# Appendix: Response of a reaction extent to pressure and inert dilution

## System and conventions

Tungsten is deposited from its hexafluoride by

$$\mathrm{WF_6(g)+3\,H_2(g)=W(s)+6\,HF(g)}$$

at 700 K, with argon as the diluent. Stoichiometric numbers $\nu_i$ are positive for products: $-1$ for WF₆, $-3$ for H₂, $+6$ for HF and $+1$ for W. The extent $\xi$, in mol, counts the tungsten deposited, so each amount is $n_i=n_i^0+\nu_i\xi$. Argon has amount $n_\mathrm{I}$ and stoichiometric number zero.

The premises are an ideal gas, fixed temperature, one reaction, and bulk tungsten that is pure and present at equilibrium. The chemical potential of the tungsten is taken as independent of pressure. Argon is added at constant total pressure $P$. The standard pressure is $P^\circ=$ 100000 Pa.

The model system is fed with 1 mol WF₆, 3 mol H₂ and 10 mol Ar at $P=$ 10000 Pa. Its equilibrium state is specified by an assumed residue of 0.001 mol WF₆. The feed is stoichiometric, and the balances give 0.00300 mol H₂, 5.994 mol HF and 0.999 mol of deposited tungsten. The numerical results below belong to this model.

Two derivatives are sought: $\partial\xi/\partial\ln P$ at fixed $n_\mathrm{I}$, and $\partial\xi/\partial n_\mathrm{I}$ at fixed $P$.

## A wrong attempt

**This derivation is wrong, and so are its two results.** Quantities that belong to it carry a tilde.

The attempt writes the equilibrium condition as a sum over all four reacting species:

$$\sum_{\text{gas and solid}}\nu_i\ln\frac{n_iP}{\tilde N P^\circ}=\ln K \qquad\textbf{(wrong)}\tag{1}$$

Here $\tilde N$ is the total amount of all species, tungsten and argon included. The stoichiometric numbers then add up to

$$\Delta\tilde\nu=-1-3+6+1=3 .$$

Differentiating the left side of (1) with respect to $\xi$ gives

$$\tilde Q=\frac{1}{n_\mathrm{WF_6}}+\frac{9}{n_\mathrm{H_2}}+\frac{36}{n_\mathrm{HF}}+\frac{1}{n_\mathrm{W}}-\frac{9}{\tilde N}.$$

Its derivative with respect to $\ln P$ is $3$, and its derivative with respect to $n_\mathrm{I}$ is $-3/\tilde N$. Since $K$ is constant at fixed temperature, the attempt concludes

$$\frac{\partial\xi}{\partial\ln P}=-\frac{3}{\tilde Q},\qquad
\frac{\partial\xi}{\partial n_\mathrm{I}}=\frac{3}{\tilde N\tilde Q}\qquad\textbf{(wrong)}\tag{2}$$

With no tungsten in the reactor before deposition, $n_\mathrm{W}=\xi$. The wrong values are −7.488 × 10⁻⁴ mol for the pressure response and 4.405 × 10⁻⁵ mol of tungsten per mol of argon for the dilution response.

## The symptom

Place a tungsten foil of 20 mol in the reactor before the feed enters. The foil adds no gas, and the chemical potential of a pure bulk solid does not depend on its amount. The same gas composition therefore remains in equilibrium with tungsten at the same temperature and pressure. Both responses must also remain the same, since every condition on the gas is unchanged.

The wrong formulas fail this requirement. With the foil, $n_\mathrm{W}$ and $\tilde N$ each rise by the amount of the foil. The second formula in (2) then returns 2.024 × 10⁻⁵ instead of 4.405 × 10⁻⁵. As the foil grows without limit, $\tilde N$ diverges while $\tilde Q$ stays finite, and the predicted influence of argon tends to zero.

Condition (1) also predicts that the foil itself shifts the reaction. If $m$ is the amount of tungsten present before deposition, then $n_\mathrm{W}=m+\xi$, and implicit differentiation gives

$$\frac{\partial\xi}{\partial m}=-\frac{1}{\tilde Q}\left(\frac{1}{n_\mathrm{W}}-\frac{3}{\tilde N}\right)\qquad\textbf{(wrong)}$$

At $m=0$ this is −2.06 × 10⁻⁴ mol per mol. The negative sign would mean that inserting pure tungsten makes HF attack tungsten and restore WF₆. The correct derivative is zero.

## The faulty line

The faulty line is (1). Its summand for tungsten assigns the solid the chemical potential

$$\mu_\mathrm{W}=\mu_\mathrm{W}^\circ+RT\ln\frac{n_\mathrm{W}P}{\tilde N P^\circ}\qquad\textbf{(wrong)}$$

This is the expression for a component of an ideal gas mixture. Tungsten is a separate pure phase, for which the stated premises give $\mu_\mathrm{W}=\mu_\mathrm{W}^\circ$. Nor does its amount belong in the denominator of a gas mole fraction.

The one misplaced phase causes three changes: it raises the mole change from $2$ to $3$, adds $1/n_\mathrm{W}$ to the sum of squares, and replaces the gas total by $\tilde N$. The differentiation after (1) is formally correct, so checking that algebra alone does not reveal the error.

## The mended derivation

At equilibrium the Gibbs energy is stationary with respect to $\xi$, so $\sum_i\nu_i\mu_i=0$ over all reacting species, tungsten included. For each gas,

$$\mu_i=\mu_i^\circ+RT\ln\frac{n_iP}{NP^\circ},\qquad N=\sum_{\text{gas}}n_i ,$$

where $N$ includes argon. For tungsten, $\mu_\mathrm{W}=\mu_\mathrm{W}^\circ$. The standard potential of the solid thus enters $\Delta_\mathrm{r}G^\circ=\sum_i\nu_i\mu_i^\circ$, while its amount enters nowhere. With $\ln K=-\Delta_\mathrm{r}G^\circ/(RT)$ and $\Delta\nu=\sum_{\text{gas}}\nu_i$, the condition becomes

$$F\equiv\sum_{\text{gas}}\nu_i\ln n_i+\Delta\nu\left(\ln\frac{P}{P^\circ}-\ln N\right)-\ln K=0. \tag{3}$$

The amounts inside the logarithms are numerical values in mol; the choice of unit cancels between the two terms.

Along the reaction, $\partial n_i/\partial\xi=\nu_i$ and $\partial N/\partial\xi=\Delta\nu$. Hence

$$\frac{\partial F}{\partial\xi}=\sum_{\text{gas}}\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{N}\equiv Q. \tag{4}$$

At fixed extent, $\partial F/\partial\ln P=\Delta\nu$. Adding argon changes $N$ by the same amount as $n_\mathrm{I}$, so $\partial F/\partial n_\mathrm{I}=-\Delta\nu/N$. Staying at equilibrium requires $\mathrm dF=0$:

$$Q\,\mathrm d\xi+\Delta\nu\,\mathrm d\ln P-\frac{\Delta\nu}{N}\,\mathrm dn_\mathrm{I}=0 .$$

For $Q\neq0$ this gives

$$\boxed{\;\frac{\partial\xi}{\partial\ln P}=-\frac{\Delta\nu}{Q},\qquad
\frac{\partial\xi}{\partial n_\mathrm{I}}=\frac{\Delta\nu}{NQ}\;}\tag{5}$$

### The sign of Q

Let $j$ run over all gases, with $\nu_j=0$ for argon. Expanding the square gives

$$\sum_j n_j\left(\frac{\nu_j}{n_j}-\frac{\Delta\nu}{N}\right)^2
=\sum_j\frac{\nu_j^2}{n_j}-\frac{2(\Delta\nu)^2}{N}+\frac{(\Delta\nu)^2}{N}=Q .$$

So $Q\ge0$, and it vanishes only if $\nu_j/n_j$ has the same value for every gas present. A reaction with gases on both sides has ratios of both signs, which makes $Q$ positive. An inert gas beside at least one reacting gas also makes it positive, since the ratio for the inert gas is zero. Both conditions hold here.

The signs in (5) are therefore set by $\Delta\nu$. For tungsten deposition $\Delta\nu=-1-3+6=2$: higher pressure reduces the deposited amount, and argon added at constant pressure increases it.

### Values for the model

For this reaction,

$$Q=\frac{1}{n_\mathrm{WF_6}}+\frac{9}{n_\mathrm{H_2}}+\frac{36}{n_\mathrm{HF}}-\frac{4}{N}.$$

The gas total is $N=$ 15.998 mol, and $Q=$ 4005.8 mol⁻¹. Equation (5) gives a pressure response of −4.993 × 10⁻⁴ mol and a dilution response of 3.121 × 10⁻⁵ mol of tungsten per mol of argon.

Solving (3) again at neighbouring conditions tests these values without using (5). The specified state fixes $K=$ 6.71 × 10¹⁰, which corresponds to $\Delta_\mathrm{r}G^\circ=$ −145 kJ/mol in the model. With $K$ held constant, $\ln P$ is shifted by ±0.002, and the difference of the two extents is divided by the difference in $\ln P$. The quotient is −4.993 × 10⁻⁴ mol. Shifting the argon amount by ±0.0200 mol gives 3.121 × 10⁻⁵ mol per mol in the same way. Both quotients agree with (5) to the figures shown.

## Size of the error

| Response | Correct | Wrong, no foil | Wrong, with foil |
|---|---:|---:|---:|
| $\partial\xi/\partial\ln P$ / mol | −4.993 × 10⁻⁴ | −7.488 × 10⁻⁴ | −7.489 × 10⁻⁴ |
| $\partial\xi/\partial n_\mathrm{I}$ | 3.121 × 10⁻⁵ | 4.405 × 10⁻⁵ | 2.024 × 10⁻⁵ |

Without the foil, the slip overstates the magnitude of the pressure response by 50.0 percent and the dilution response by 41.2 percent. With the foil, the dilution response is instead understated by 35.1 percent.

The limit of a small residue explains these errors. Let $a$ be the WF₆ feed, $3a$ the H₂ feed and $r=a-\xi$ the unreacted WF₆. Then $n_\mathrm{H_2}=3r$ and $n_\mathrm{HF}=6(a-r)$, so

$$rQ=4+\frac{6r}{a-r}-\frac{4r}{N}\longrightarrow4\qquad(r\to0).$$

Since $\mathrm dr=-\mathrm d\xi$, the correct logarithmic response is

$$\frac{\partial\ln r}{\partial\ln P}=\frac{2}{rQ}\longrightarrow\frac12 .$$

The product $r\tilde Q$ also tends to $4$, because the added tungsten term stays finite. The wrong logarithmic response therefore tends to $3/4$, and the pressure response is too large by a factor that tends to $3/2$.

For a doubling of pressure, the limiting exponent $1/2$ multiplies the unreacted WF₆ by 1.414, while the wrong exponent $3/4$ multiplies it by 1.682. Solving (3) at the doubled pressure gives a factor of 1.413.

For dilution, the ratio of the wrong response to the correct one tends to

$$\frac32\,\frac{N}{\tilde N}=\frac32\,\frac{6a+n_\mathrm{I}}{7a+n_\mathrm{I}+m}.$$

This ratio equals one when $m=2a+n_\mathrm{I}/2$, which is 7 mol for the present feed. At that foil size the two faults cancel in the limit, so agreement in a single dilution test does not validate (2). Changing the amount of tungsten while keeping the gas the same exposes the slip.

The plot below shows the ratio of the wrong response to the correct one against the amount $m$ of foil, with the gas held at the model's equilibrium composition, 700 K and 10000 Pa. The ratio for pressure stays close to $3/2$ for every foil, while the ratio for dilution falls steadily and passes through one near $m=$ 7 mol.

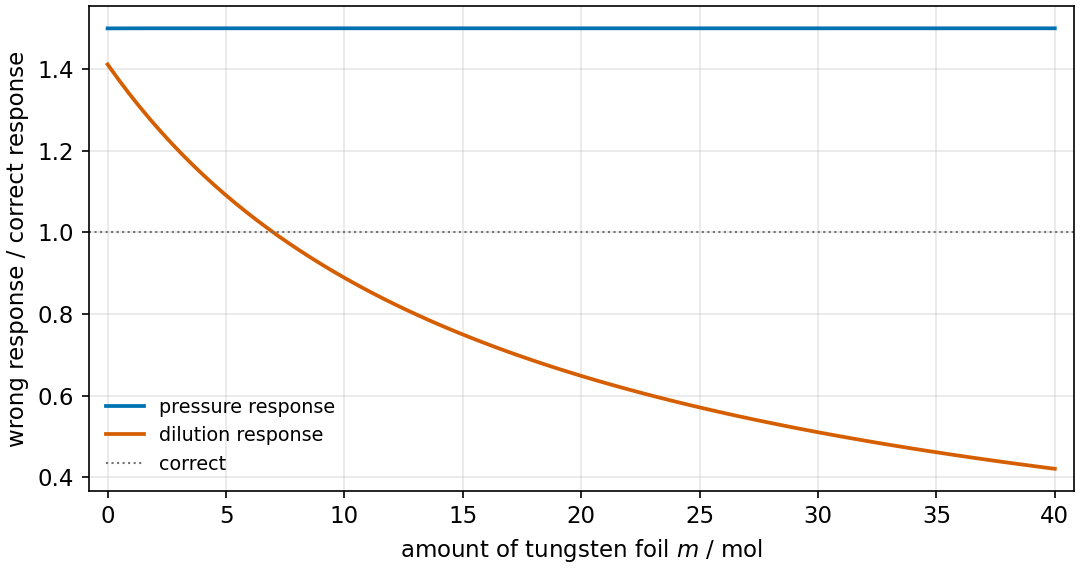

